## Problem: WF₆ desorption between ion impacts

A model fluorinated tungsten surface holds weakly bound WF₆. A molecular dynamics run bombards it at an accelerated flux, with a time $t_{MD}$ between impacts on its periodic cell. Find

1. the thermal loss per ion at the real flux and in the run,
2. the temperature $T^*$ at which the thermal loss at the real flux equals the impact yield.

| Quantity | Value | Status |
|---|---|---|
| Wafer temperature $T$ | 220 K | given |
| Real ion flux $\Gamma$ | 10¹⁶ cm⁻² s⁻¹ | given |
| Cell area $A$ | 9 nm² | given |
| Simulated impact interval $t_{MD}$ | 10⁻¹¹ s | given |
| Site density $n_s$ | 4 × 10¹⁴ cm⁻² | assumed |
| Occupied fraction $\theta$ | 0.25 | assumed |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ | assumed |
| Desorption energy $E_d$ | 0.5 eV | assumed |
| Impact yield $Y$ (WF₆ per ion) | 0.2 | assumed |

**Premises.** Impacts on the cell are equally spaced. The coverage returns to $\theta$ after each impact. Desorption is first order, without readsorption. $Y$ counts impact-driven products alone and is independent of flux and temperature, as are $\nu$ and $E_d$.

## Solution

**Step 1: loss in one interval.** The cell starts with $N_0=n_s\theta A$ = 9 molecules. Each desorbs at the rate

$$k_d=\nu\,e^{-E_d/k_BT}.$$

With $k_BT$ = 0.0190 eV, $k_d$ = 35.2 s⁻¹. The real interval is $\tau=1/(\Gamma A)$ = 0.00111 s. Integrating $dN/dt=-k_dN$ gives the loss per ion:

$$N_0-N(\tau)=N_0\left(1-e^{-k_d\tau}\right).$$

**Step 2: slowly changing coverage.** For $k_d\tau\ll1$ the bracket becomes $k_d\tau$, and the cell area cancels:

$$Y_{th}=N_0k_d\tau=\frac{n_s\theta\,\nu\,e^{-E_d/k_BT}}{\Gamma}.$$

The units are (cm⁻² s⁻¹)/(cm⁻² s⁻¹), so $Y_{th}$ is a pure number, here **0.352 WF₆ per ion**.

Here $k_d\tau$ = 0.0391. Since $1-e^{-x}\ge x-x^2/2$ for $x\ge0$, the linear form exceeds the full loss by at most a fraction $k_d\tau/2$ of itself, or 1.95 %. The full expression gives 0.345 per ion.

**Step 3: loss in the simulation.** The accelerated flux is $\Gamma_{MD}=1/(At_{MD})$ = 1.11 × 10²⁴ cm⁻² s⁻¹. Replacing $\Gamma$ by $\Gamma_{MD}$ gives

$$Y_{th,MD}=Y_{th}\frac{\Gamma}{\Gamma_{MD}},$$

which is **3.16 × 10⁻⁹ WF₆ per ion**. The run reproduces the impact yield but leaves out nearly all the thermal loss. At the real flux the total is $Y+Y_{th}$ = 0.552 per ion, of which 63.7 % is thermal.

**Step 4: crossover temperature.** Setting $Y_{th}=Y$ gives

$$e^{E_d/k_BT^*}=\frac{\nu n_s\theta}{\Gamma Y}.$$

A positive temperature requires $\nu n_s\theta>\Gamma Y$, which the data satisfy. Taking logarithms,

$$T^*=\frac{E_d}{k_B\ln\left[\nu n_s\theta/(\Gamma Y)\right]}.$$

The logarithm is 26.9, and $E_d/k_B$ = 5800 K, so **$T^*$ = 215.4 K**. At this temperature $k_d\tau=Y/N_0$ = 0.0222, which is smaller than in Step 2, so the linear form holds more closely there.

The thermal loss per ion rises steeply with temperature and crosses the constant impact yield at $T^*$. The plot shows $Y_{th}$ from Step 2 against $T$ on a logarithmic scale, at the real flux of 10¹⁶ cm⁻² s⁻¹ and with $n_s$, $\theta$, $\nu$, $E_d$ and $Y$ fixed at their values in the table. At the wafer temperature of 220 K the thermal curve already lies above the impact yield.

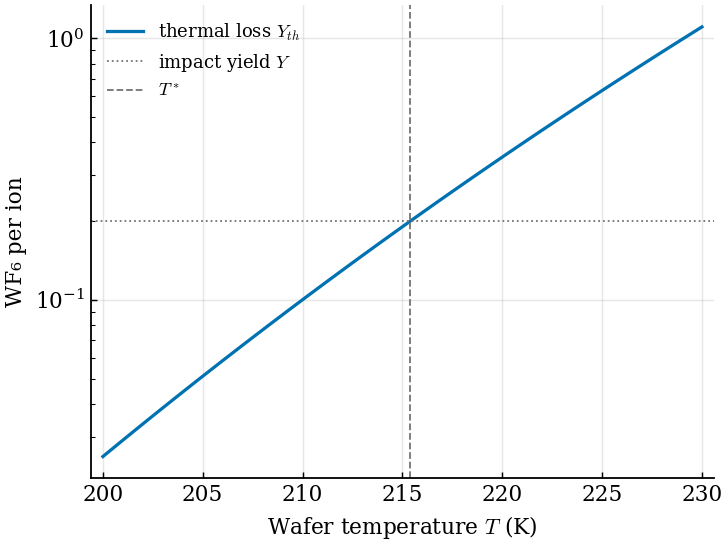

**Check.** Dividing $Y_{th}(T)$ by $Y_{th}(T^*)=Y$ gives

$$\frac{Y_{th}(T)}{Y}=\exp\left[\frac{E_d}{k_B}\left(\frac1{T^*}-\frac1T\right)\right].$$

At 220 K this ratio is 1.76, in agreement with Step 2. The wafer is above $T^*$, so in this model thermal desorption removes more WF₆ per ion than the impacts do. An etch yield for the real flux must therefore add $Y_{th}$ to the simulated impact yield.